Tip field of a conducting needle defect

A needle-shaped metallic inclusion is modelled here as a prolate spheroid of half-length c along the z axis and equatorial radius a < c. It is a perfect conductor with zero net charge. The host is a uniform, isotropic, linear dielectric of permittivity ε without space charge, and far from the needle the field is E₀ > 0 along +z.

Conventions: SI units; E = −∇φ; φ = 0 on the plane z = 0; ρ is the distance from the z axis; q > 0 is the elementary charge; ln is the natural logarithm. The focal half-distance is f = √(c² − a²) and the eccentricity is e = f/c, so that 1 − e² = a²/c².

PROBLEM 1. A line charge with spheroidal symmetry

A line charge of density λ(s) = κs lies on the axis from s = −f to s = f. Let r₁ and r₂ be the distances of a field point from the ends z = −f and z = +f, and define ξ = (r₁ + r₂)/(2f). Show that the potential is

φ_line = (κ/4πε) z G(ξ), with G(ξ) = ln[(ξ + 1)/(ξ − 1)] − 2/ξ.

Solution

Define also η = (r₁ − r₂)/(2f), so r₁ = f(ξ + η) and r₂ = f(ξ − η). From r₁² − r₂² = 4fz follows

z = fξη.

From r₁² + r₂² = 2(ρ² + z² + f²) follows

ρ² = f²(ξ² − 1)(1 − η²).

Coulomb's law gives φ_line = (κ/4πε) J, where J is the integral of s/√(ρ² + (s − z)²) over s from −f to f. Off the axis an antiderivative is

√(ρ² + (s − z)²) + z ln[s − z + √(ρ² + (s − z)²)].

At s = f the root equals r₂, and at s = −f it equals r₁. Hence

J = r₂ − r₁ + z ln[(f − z + r₂)/(−f − z + r₁)].

The first part is r₂ − r₁ = −2fη = −2z/ξ. In the logarithm,

f − z + r₂ = f(1 + ξ)(1 − η),
−f − z + r₁ = f(ξ − 1)(1 − η).

The factor f(1 − η) cancels, which leaves J = zG(ξ). By continuity the result also holds on the axis beyond the ends of the line.

PROBLEM 2. Turning the spheroid into an equipotential

Choose κ so that the line charge together with the applied field solves the needle problem outside the conductor.

Solution

Eliminating η from the two coordinate relations gives, at fixed ξ,

z²/(f²ξ²) + ρ²/[f²(ξ² − 1)] = 1.

This is a spheroid of half-length fξ and radius f√(ξ² − 1). The needle surface is therefore ξ = ξ₀ with ξ₀ = c/f = 1/e.

Outside it, take the sum

φ = −E₀z + (κ/4πε) zG(ξ).

On the surface this equals z times a constant, and it vanishes there if κ/(4πε) = E₀/G₀, where G₀ = G(ξ₀). The potential becomes

φ = −E₀z [1 − G(ξ)/G₀].

The line charge lies inside the needle, so φ obeys Laplace's equation outside. Its density is odd in s, so the total charge is zero. Far away G tends to 0 and the applied field remains. By the uniqueness theorem for a conductor of given total charge in a given far field, this is the solution.

PROBLEM 3. Field on the surface and at the tip

Find the normal field on the needle surface, and show that its largest magnitude is E₀/L with

L = [(1 − e²)/e³] (artanh e − e).

Solution

On the surface the bracket in φ vanishes, so the gradient acts on G alone:

E = −E₀z [G′(ξ₀)/G₀] ∇ξ.

Surfaces of constant ξ and constant η are confocal and meet at right angles. A step along the outward normal n thus changes ξ at fixed η, and z = fξη gives

n_z = fη|∇ξ| = (z/ξ₀)|∇ξ|.

Differentiation of G gives

G′(ξ) = −2/(ξ² − 1) + 2/ξ² = −2/[ξ²(ξ² − 1)].

The outward normal field is then

E_n = −E₀ξ₀ [G′(ξ₀)/G₀] n_z = 2E₀n_z/[ξ₀(ξ₀² − 1)G₀].

Insert ξ₀ = 1/e and G₀ = 2(artanh e − e):

E_n = (E₀/L) n_z.

Since |n_z| reaches its maximum 1 at the tips, the tip field is

E_tip = E₀/L.

Sphere check: for e → 0, artanh e − e tends to e³/3, so L → 1/3 and the enhancement is 3, the value for a conducting sphere.

PROBLEM 4. Where the host permittivity enters

Find the charge on the half z > 0. Use the surface charge to check L from the field at the centre, and state how ε affects the tip enhancement.

Solution

The field inside the conductor is zero, so Gauss's law gives the surface charge density σ = εE_n = ε(E₀/L)n_z. Here σ is the free charge on the metal. The integral of n_z over the upper half is the projected area πa², hence

Q = πa²εE₀/L.

For the check, write the surface as z = cη, ρ = a√(1 − η²). A ring between η and η + dη has n_z dS = 2πa²η dη, and its distance r from the centre obeys r² = a² + f²η². The surface charges must cancel E₀ at the centre:

(1/4πε) ∫ σz/r³ dS = E₀.

Division by E₀ and use of the symmetry in η give

L = a²c ∫₀¹ η²/(a² + f²η²)^(3/2) dη
  = (a²c/f³)[arsinh(f/a) − f/c].

With arsinh(f/a) = artanh e and a²c/f³ = (1 − e²)/e³, this is the L of Problem 3.

The charge Q is proportional to ε at fixed E₀. The ratio E_tip/E₀ = 1/L contains c/a alone: a host of higher permittivity puts more free charge on the needle, and its polarisation screens that charge by the same factor.

PROBLEM 5. The long needle

Let m = c/a. Find the leading form of 1/L for m → ∞ and its first relative correction.

Solution

Since 1 − e² = 1/m²,

artanh e = ln[(1 + e)/√(1 − e²)] = ln[m(1 + e)],

and therefore

1/L = m²e³/{ln[m(1 + e)] − e}.

For large m, e = 1 − 1/(2m²) + …, so e³ = 1 − 3/(2m²) + …. The denominator becomes

ln(2m) − 1 + 1/(4m²) + ….

The leading result is

1/L ≈ (c/a)²/[ln(2c/a) − 1].

The ratio of the full expression to this form is

1 − (1/m²){3/2 + 1/[4(ln(2m) − 1)]} + ….

The first correction is negative, so at large m the long-needle form lies above the full result. Evaluating both gives:

c/a = 5: full 17.9, long-needle form 19.2
c/a = 10: full 49.3, long-needle form 50.1
c/a = 20: full 148, long-needle form 149
c/a = 50: full 693, long-needle form 693

PROBLEM 6. How far the tip field reaches

An electron starts at the tip z = −c, at the local conduction band edge and with zero kinetic energy. It moves outward along the axis without exchanging energy with the lattice. The band edges follow the electrostatic potential, and the gap E_g is uniform. Find the initial decay length of the field, and bound the distance s* from the tip at which the kinetic energy reaches E_g.

Solution

The force on the electron is −qE, which at z = −c points away from the needle. Let u = |z| ≥ c, so ξ = u/f on the axis. The kinetic energy is

K(u) = qE₀u [1 − G(u/f)/G₀].

The field magnitude follows from qE = dK/du:

E(u) = E₀ [1 + B(ξ)/G₀], with B(ξ) = 2ξ/(ξ² − 1) − ln[(ξ + 1)/(ξ − 1)].

Its slope comes from B′(ξ) = −4/(ξ² − 1)². At the tip, f²(ξ₀² − 1) = a² and the expression for E_tip from Problem 3 give

−(1/E) dE/du = 2c/a².

The initial decay length is therefore ℓ = a²/(2c). The product

E_tip ℓ = E₀c e³/[2(artanh e − e)]

no longer contains the factor (c/a)²: sharpening the tip raises the field and shortens its reach together.

For the bounds, note that G and B both decrease with ξ and tend to 0 at infinity, so both are positive. From G > 0 follows K(u) < qE₀u. From B > 0 follows E(u) > E₀, hence K(c + s) > qE₀s for s > 0. At K = E_g these two inequalities give

E_g/(qE₀) − c < s* < E_g/(qE₀).

Without the needle the same energy requires the distance E_g/(qE₀). The needle shortens this distance by less than its half-length c, however large 1/L is.

The value K = E_g matters for impact ionisation because of energy conservation. The final state holds two electrons at or above the conduction band edge and a hole at or below the valence band edge. If the event is local and involves no other source of energy, the initial electron needs K ≥ E_g. Under these premises s* is the shortest axial distance from the tip at which it can create a pair.

PROBLEM 7. A metal silicide precipitate in a silicon junction

A model silicon p-i-n junction at 300 K has an undoped layer of thickness d = 10000 nm. The total potential drop across this layer, built-in part included, is V = 60 V. A needle-shaped metal silicide precipitate with c = 100 nm and a = 20 nm lies at mid-layer, parallel to the field. It is treated as the neutral perfect conductor defined above, with no charge transfer at its contact to silicon. Free carriers in the layer are left out of the model.

Find the tip field, the charge on one half of the precipitate and the distance s*.

Data for silicon at 300 K: gap 1.12 eV (compiled value, Wing 2021); static dielectric constant 11.7 (compiled value, Ioffe Institute).

Solution

Step 1, background field. Without space charge the field in the layer is uniform:

E₀ = V/d = 60000 V/cm.

Step 2, enhancement. The aspect ratio is c/a = 5.0. The full expression gives 1/L = 17.9, so

E_tip = E₀/L = 1.07 × 10⁶ V/cm.

The long-needle form gives 1.15 × 10⁶ V/cm, which is 7.1 percent higher. The full expression is used below.

Step 3, finite layer. The derivation took an unbounded host. On the needle axis at the layer faces, u = d/2, the solution of Problem 6 gives a fractional field change B/G₀ = 3.8 × 10⁻⁶.

Step 4, charge. With ε equal to the static dielectric constant times ε₀,

Q = πa²εE₀/L = 87.3 q.

The opposite half carries −Q. The dielectric constant enters this charge; it does not enter E_tip, because V and d fix E₀.

Step 5, reach. The initial decay length is ℓ = a²/(2c) = 2 nm. Solving K(c + s*) = E_g numerically gives

s* = 94.2 nm.

The bounds of Problem 6 are 86.7 nm and 187 nm. A constant field equal to E_tip would give 10.4 nm. That distance is too short, because the field falls monotonically away from the tip.

How far from the tip must the electron travel before its kinetic energy reaches E_g? The plot shows K(c + s) along the axis for c = 100 nm, a = 20 nm and E₀ = 60000 V/cm, together with the energy gained in a constant field E_tip and the energy qE₀s gained without the needle. K starts close to the line for constant E_tip, then falls increasingly below it and reaches E_g only at s* = 94.2 nm, between the crossings of the two constant-field lines.

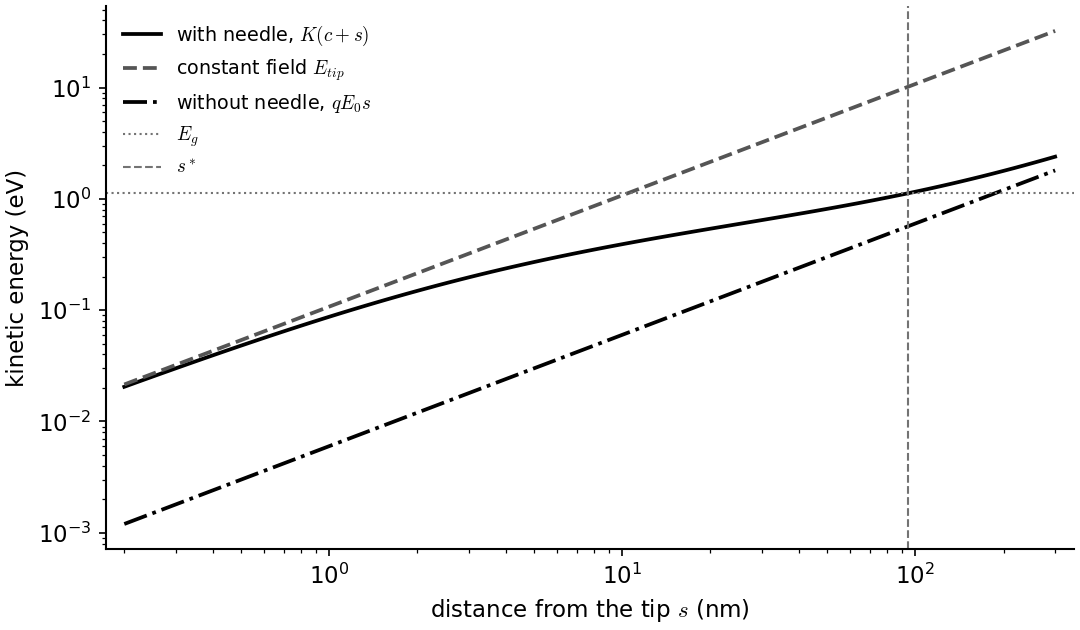

For this model precipitate, the tip field thus follows from E₀/L, while the distance to the ionisation energy follows from the potential drop along the path. An avalanche estimate that inserts E_tip as a uniform field overstates the energy an electron gains over any finite distance from the tip.